Limiting growth speed of a wire plated through an evaporating meniscus

A metal wire grows by electrodeposition from a liquid bridge, the meniscus, which joins its tip to a nozzle filled with plating solution. Solvent that evaporates from the bridge is replaced by a flow from the nozzle, and this flow carries metal ions towards the wire. We derive the largest steady speed at which the wire can grow when the ions are supplied by this flow and by diffusion together.

1. Premises and conventions

(i) Geometry. The meniscus is a uniform liquid column of radius a and length H, standing on a wire of the same radius. The coordinate x runs from the growth front, x = 0, to the mouth of the nozzle, x = H. The nozzle is withdrawn at the speed v with which the front advances, so that H stays constant. Concentrations are uniform over each cross-section.

(ii) Flow. The liquid is incompressible and moves towards the wire with a speed u > 0 that is constant in time and uniform over the cross-section. This speed is measured relative to the growth front. Solvent leaves the column at x = 0 and nowhere else, and the solutes do not evaporate.

(iii) Solution. The solution is dilute, ideal and at a uniform temperature T, and the solutes are taken to occupy no volume. The metal ions have the molar concentration C(x, t) and a constant diffusion coefficient D. They take part in no reaction inside the column.

(iv) Reservoir. The nozzle is a well-mixed reservoir that holds the concentration at its mouth at the value C(H, t) = c.

(v) Migration. A supporting electrolyte suppresses the drift of the metal ions in the electric field. Section 7 lifts this premise and finds how much supporting electrolyte it calls for.

(vi) Deposit. The sole reaction at the front is the reduction of metal ions of charge number z. Each ion reduced adds one atom to a dense deposit of molar volume V_m.

Fluxes are counted positive towards the wire, that is, in the direction of decreasing x, unless stated otherwise, and the cathodic current is counted positive. F is the Faraday constant and R the gas constant, and a prime denotes differentiation with respect to x. The limiting growth speed v_L is defined as the largest steady value of v for which the concentration is nowhere negative.

2. Balances of solvent and metal

No liquid is lost through the side of the column, the cross-section is constant and the liquid is incompressible. The same volume therefore crosses each section per unit time, and u does not depend on x. If solvent of molar volume V_w evaporates at the rate Q, in moles per unit time, its balance at the front reads

πa²u = V_w Q.   (1)

To find the flux of metal ions, start in the frame of the substrate. There the front moves in the +x direction with the velocity v, and the liquid with the velocity v − u. Convection and Fick's law give a flux in the +x direction of

N = (v − u)C − DC′.

A plane at fixed x travels with the front, so the flux that crosses it in the +x direction is N − vC. Reversing the sign gives the flux towards the wire:

J = −(N − vC) = DC′ + uC.   (2)

The growth speed has cancelled, so the motion of the front is fully accounted for by measuring u relative to it.

A slab between x and x + dx gains J(x + dx) per unit area and time through its upper face and loses J(x) through its lower face. With no reaction in the liquid, conservation of the ions requires

∂C/∂t = ∂J/∂x = DC″ + uC′.   (3)

At the front the solvent escapes and the ions do not. The whole flux J(0), its convective part included, must therefore enter the deposit. In a time dt it adds J(0) dt moles per unit area, which form a layer of thickness V_m J(0) dt and take up the charge zF J(0) dt per unit area. The growth speed and the current density i are thus

v = V_m J(0),   i = zF J(0) = zFv/V_m.   (4)

3. The steady state

In a steady state Eq. (3) makes J independent of x, and Eq. (2) becomes a linear equation of first order for C with the constant J as its source. Multiplication by the integrating factor exp(ux/D)/D turns it into

[C exp(ux/D)]′ = (J/D) exp(ux/D).

Write C₀ for the concentration at the front. Integration from 0 to x gives

C(x) exp(ux/D) − C₀ = (J/u)[exp(ux/D) − 1],

and hence

C(x) = J/u + (C₀ − J/u) exp(−ux/D).   (5)

The profile is a constant plus an exponential of decay length D/u. The ratio of the column length to this length is the Péclet number

P = uH/D,   (6)

which is also the ratio of the diffusion time H²/D to the transit time H/u of the liquid. The reservoir condition C(H) = c, applied to Eq. (5), reads

c = (J/u)[1 − exp(−P)] + C₀ exp(−P).

Solving for the flux gives

J = u[c − C₀ exp(−P)]/[1 − exp(−P)].   (7)

The flux vanishes for C₀ = c exp(P). A solute with the same D that does not migrate and is not consumed at the front thus accumulates there by the factor exp(P), at which its diffusion back to the nozzle balances the convection.

4. The limiting speed

The profile (5) is monotonic, so all its values lie between C₀ and c. It is nowhere negative precisely when C₀ ≥ 0. Since P > 0, the denominator of Eq. (7) is positive, and J decreases as C₀ increases. The largest admissible flux therefore belongs to C₀ = 0:

J_L = cu/[1 − exp(−P)].   (8)

By Eq. (4), the limiting growth speed under premises (i) to (vi) is

v_L = V_m c u/[1 − exp(−uH/D)],   (9)

and the limiting current density is i_L = zFJ_L. Setting C₀ = 0 and J = J_L in Eq. (5) gives the limiting profile,

C_L(x) = c[1 − exp(−ux/D)]/[1 − exp(−P)].   (10)

Differentiating it and comparing with Eq. (8), we find how the flux divides between the two mechanisms:

DC_L′ = J_L exp(−ux/D),   uC_L = J_L[1 − exp(−ux/D)].   (11)

At the front the concentration is zero and diffusion carries the whole flux. The flow raises the growth speed by bringing solution close to the front and so steepening the gradient there. If that gradient is written as c/δ, so that J_L = Dc/δ, the effective thickness of the diffusion layer is

δ = (D/u)[1 − exp(−P)].   (12)

5. Weak and strong flow

Define a diffusive and a convective growth speed by

v_D = V_m Dc/H,   v_C = V_m cu = P v_D.   (13)

Equation (9) then takes the form

v_L = v_D f(P),   f(P) = P/[1 − exp(−P)],   (14)

where f = H/δ is the factor by which evaporation enhances the limiting speed.

For weak flow, P ≪ 1, expand the denominator as 1 − exp(−P) = P[1 − P/2 + P²/6 + O(P³)]. The reciprocal of the bracket is 1 + P/2 + (1/4 − 1/6)P² + O(P³), so that

v_L = (V_m Dc/H)[1 + P/2 + P²/12 + O(P³)].   (15)

As u tends to zero, v_L tends to V_m Dc/H, the profile (10) becomes the straight line cx/H, and δ tends to H. The first correction is v_D P/2 = v_C/2. The flow contributes half of v_C because the mean concentration along the straight profile is c/2: the average of Eq. (2) over the column is J = D(c − C₀)/H plus u times the mean concentration.

For strong flow, P ≫ 1, the exponential in Eq. (9) vanishes and

v_L → V_m cu,   δ → D/u.   (16)

The diffusion coefficient and the column length have both dropped out of the speed. By Eq. (11), diffusion carries the fraction exp(−P) of the flux at the nozzle, so in this limit the supply is the metal content of the liquid that flows in, and all of it is deposited. At any P, Eq. (9) gives

(v_L − v_C)/v_L = exp(−P),   (17)

which is the relative error of the strong-flow form.

Between the limits, f rises monotonically. Its derivative is

df/dP = [1 − (1 + P) exp(−P)]/[1 − exp(−P)]²,

which is positive because exp(P) > 1 + P. Together with f → 1 at P → 0, this shows that f > 1. The same inequality places the difference f − P = P/[exp(P) − 1] between 0 and 1. Multiplying these bounds by v_D gives

max(v_D, v_C) < v_L < v_D + v_C.   (18)

The two mechanisms together supply more than either would alone, but less than the sum of their separate supplies.

How strong must the flow be before convection alone sets the limiting speed? The plot shows v_L, the weak-flow form (15) and the two bounds (18) in units of v_D, so that they depend only on P, and marks the value P = 2.47 of the copper wire in Section 9. The speed exceeds its lower bound most at P = 1, by the factor 1.58, and then closes in on v_C, which falls short of it by only 5.0 % at P = 3.

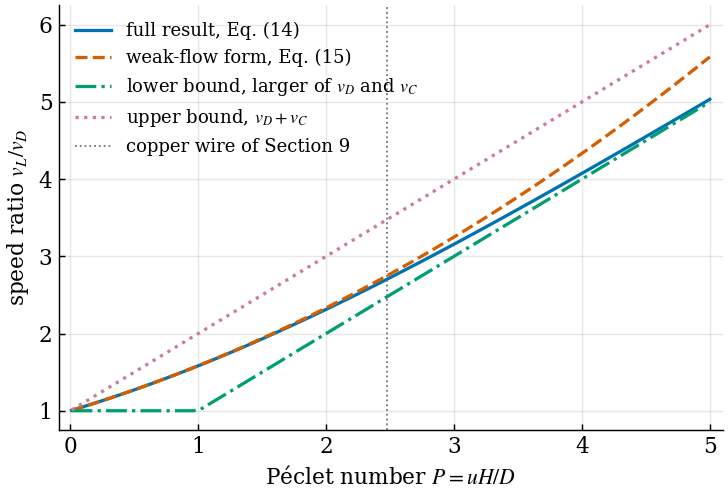

Equation (9) also restricts the withdrawal of the nozzle. A steady column needs a withdrawal speed v_p equal to v, and hence v_p ≤ v_L. This is the condition 1 − exp(−P) ≤ v_C/v_p. For v_p ≤ v_C it holds at any column length. For v_p > v_C, taking the logarithm gives, at fixed u,

H ≤ −(D/u) ln(1 − v_C/v_p).   (19)

A wire drawn faster than the convective speed depends on diffusion for the rest of its supply, and the column must be short enough to provide it.

6. How the limit is reached

Two steps remain to connect Eq. (9) with a growing wire: the reaction must be able to empty the front of ions, and the steady profile must be approached in time.

For the first, take an irreversible reaction of first order, J = kC₀, with a rate constant k set by the electrode potential. By Eqs. (7) and (8), J = J_L[1 − (C₀/c) exp(−P)]. Substituting C₀ = J/k and dividing by J J_L gives

1/J = 1/J_L + exp(−P)/(kc).

Multiplying by J_L and using Eqs. (4) and (8), we obtain

v = v_L/(1 + k*/k),   k* = u/[exp(P) − 1].   (20)

The speed rises with k and tends to v_L for k ≫ k*. Since k* = (D/H)P/[exp(P) − 1] is smaller than D/H, a given fraction of the limiting speed is reached at a smaller rate constant with flow than without it.

For the second step, hold C(0, t) = 0 and C(H, t) = c, and write C = C_L + w. The deviation w obeys Eq. (3) and vanishes at both ends. The substitution w = exp(−ux/2D) g, where ux/2D stands for ux/(2D), removes the first derivative:

∂g/∂t = Dg″ − (u²/4D)g.

The function g also vanishes at both ends and can be expanded in the complete set sin(mπx/H), with m = 1, 2, 3, … Each term decays as exp(−λ_m t), with

λ_m = Dm²π²/H² + u²/(4D) = (D/H²)(m²π² + P²/4).

All these rates are positive, so any initial profile relaxes to C_L. The longest relaxation time is

τ = H²/[D(π² + P²/4)].   (21)

7. The condition for suppressed migration

We now drop premise (v) and treat a solution of three ions: the metal ion, an inert cation of charge number z and concentration S(x), and an inert anion of charge number −z and concentration A(x). All three are given the same diffusion coefficient D. The liquid is electrically neutral, A = C + S, and the plane x = 0 lies just outside the double layer of the electrode. In the reservoir C = c, S = s and A = c + s, and the support ratio is r = s/c.

Let φ be the electric potential in the liquid and ψ = zFφ/(RT). The Nernst–Planck law for an ideal solution adds a drift term to Eq. (2). The inert ions neither react nor evaporate, so their steady fluxes are zero:

J = D(C′ + Cψ′) + uC,   (22a)

0 = D(S′ + Sψ′) + uS,   (22b)

0 = D(A′ − Aψ′) + uA.   (22c)

In the sum of the three equations the field is multiplied by C + S − A, which is zero, while C + S + A equals twice A. Hence

J/2 = DA′ + uA.

This is Eq. (2) with A in place of C and J/2 in place of J. Its solution is therefore monotonic, and Eq. (7) carries over as

J = 2u[c + s − A₀ exp(−P)]/[1 − exp(−P)],   (23)

where A₀ = A(0). To find A₀, divide Eq. (22b) by DS and Eq. (22c) by DA and add them. The field cancels again and leaves [ln(SA)]′ = −2u/D. Integration over the column, with S(0) = A₀ − C₀, gives

A₀(A₀ − C₀) = s(c + s) exp(2P).

The positive root A₀ increases with C₀, so the flux (23) is once more largest at C₀ = 0. In that state

A₀ = S(0) = √[s(c + s)] exp(P).   (24)

Inserting this in Eq. (23) cancels the exponential in the numerator. The limiting speed with migration is then M v_L, where

M = 2[1 + r − √(r(1 + r))].

Since [√(1 + r) − √r]² = 1 + 2r − 2√(r(1 + r)), and √(1 + r) − √r is the reciprocal of √(1 + r) + √r, the factor can be written

M = 1 + 1/[√(1 + r) + √r]².   (25)

For this electrolyte, migration multiplies Eq. (9) by a factor that does not depend on the flow. The factor doubles the speed in the limit of no supporting salt, and it obeys 0 < M − 1 < 1/(4r). Premise (v) is thus met, with a relative error below 1/(4r), when r ≫ 1.

Equation (24) also restricts the flow. The number of ions per solvent molecule is 2V_w A, and because A is monotonic its largest value lies at one end of the column. A dilute solution, as premise (iii) demands, needs both 2V_w(c + s) ≪ 1 and

2V_w √[s(c + s)] exp(P) ≪ 1.   (26)

For this electrolyte, the strong-flow form (16) therefore requires both that r ≫ 1 and that exp(P) be large compared with 1 but still small enough to satisfy Eq. (26).

8. The flow speed set by evaporation

Equation (9) holds whatever fixes the evaporation rate Q. To obtain a value for it, we model the outlet of the solvent, as seen from the gas, by an isolated sphere of radius a in still air. The vapour is a dilute ideal gas that moves by steady continuum diffusion with the coefficient D_g. At the sphere it has the saturation concentration n_s = p_s/(RT), where p_s is the vapour pressure of the pure solvent. Far away it has the concentration h n_s, where h is the relative humidity. The sphere serves to fix Q, and within the column the solvent is still withdrawn at x = 0.

With ρ the distance from the centre of the sphere, the vapour concentration n obeys d(ρ² dn/dρ)/dρ = 0. The solution that meets both boundary values is

n(ρ) = h n_s + (1 − h) n_s a/ρ.

The outward flux at ρ = a is D_g(1 − h)n_s/a. Multiplying it by the area 4πa² and using Eq. (1) gives

Q = 4πa D_g(1 − h)n_s,   u = 4V_w D_g(1 − h)n_s/a.   (27)

The Péclet number is then

P = 4V_w n_s(1 − h)(D_g/D)(H/a).   (28)

It depends on the two lengths through their ratio. Shrinking the meniscus at fixed shape leaves the enhancement factor f unchanged and raises v_L in proportion to 1/a. Saturated air, h = 1, stops the flow and gives v_L = v_D, while dry air, h = 0, gives the largest P and hence the largest speed.

9. Numerical illustration: printing a copper wire in dry air

Consider a model of the printing of a copper interconnect wire by the reduction of Cu²⁺ to Cu, so that z = 2. The nozzle and the column have the radius a = 250 nm, and the column has the length H = 200 nm. The air is dry, h = 0, and the temperature is T = 300 K. The reservoir holds metal ions at c = 2 mol/m³ and inert cations at s = 20 mol/m³.

The material parameters are assumed round values, so the results are those of the model. For the deposit we assume V_m = 7 cm³/mol, and for the ions D = 7 × 10⁻¹⁰ m²/s. For the solvent we assume V_w = 18 cm³/mol, p_s = 3000 Pa and D_g = 2.5 × 10⁻⁵ m²/s.

The saturation concentration of the vapour is n_s = 1.20 mol/m³. Equation (27) gives an evaporation rate Q = 9.45 × 10⁻¹¹ mol/s and a flow speed u = 8.66 mm/s. The Péclet number is P = 2.47, and the enhancement factor is f = 2.70. The diffusion layer is thereby compressed from the full length of the column to δ = 74.0 nm. Equation (9) gives

v_L = 132 nm/s.

This corresponds to a current density i_L = 3650 A/m² and a current πa²i_L = 0.717 nA.

The two limiting forms give v_D = 49 nm/s and v_C = 121 nm/s. The convective speed is the closer of the two and falls short of v_L by 8.4 %, as Eq. (17) requires. Their sum exceeds v_L by 29 %, in accordance with the upper bound in Eq. (18).

The characteristic rate constant of Eq. (20) is k* = 0.797 mm/s, so the wire reaches nine tenths of the limiting speed at k = 7.17 mm/s. The slowest mode has the decay time τ = 5.0 × 10⁻⁶ s, during which the front advances by the fraction 3.3 × 10⁻⁶ of the column length. At the support ratio r = 10, Eq. (25) gives M = 1.024, so migration would add 2.4 % to the speed. By Eq. (24) the inert salt accumulates at the front to A₀ = 249 mol/m³. The left side of Eq. (26) is then 0.0090, less than one ion per hundred solvent molecules.

At the limiting speed (9), a wire of length 10 µm takes 75.5 s to print in dry air, against 204 s in saturated air, where diffusion alone supplies the metal.